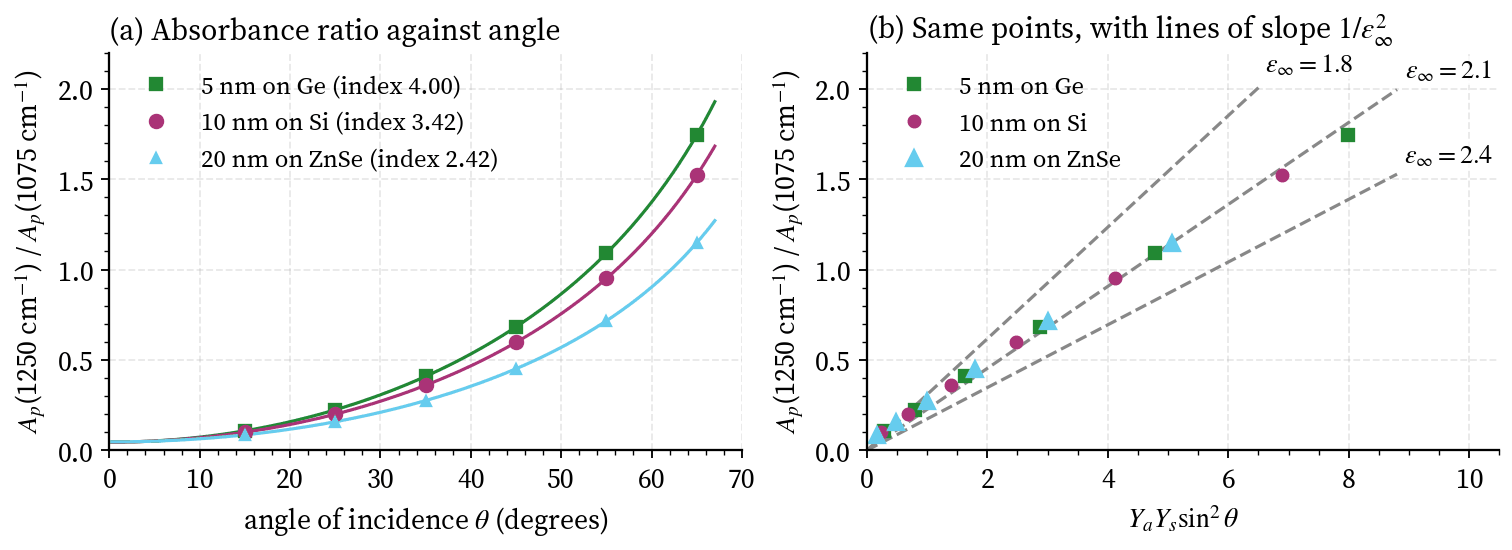

**Task.** The three calculated films share one model material with a single infrared vibration. Tilted p-polarised light drives it along the film (absorption near 1075 cm⁻¹) and across it (near 1250 cm⁻¹). Use panel (b) to identify $\varepsilon_\infty$, the electrons' part of the permittivity. Which end of the row of points should you trust?

Here $Y_a=1/\cos\theta$ and $Y_s=n^2/\sqrt{n^2-\sin^2\theta}$, where $\theta$ is the angle of incidence and $n$ the substrate's index.

**Reasoning.** Electrons weaken the field across the film by a factor $\varepsilon_\infty$, and absorption goes as field squared. Hence the slope $1/\varepsilon_\infty^2$. Thickness cancels in the ratio, so all three films can share one line.

Near the origin, the points drift towards the steepest line. The light blue triangle at horizontal value 1 has height about 0.275, which alone would give $\varepsilon_\infty\approx\sqrt{1/0.275}\approx1.9$.

Panel (a) shows why. At $\theta=0$ no field points across the film, yet the curves start above zero: the 1075 cm⁻¹ absorption has a tail reaching 1250 cm⁻¹. Subtract that starting height from the triangle's and repeat the sum.

The result agrees with the line that the upper-right points follow. Trust that end, where the tail is a small share of the height; the line's label is your answer.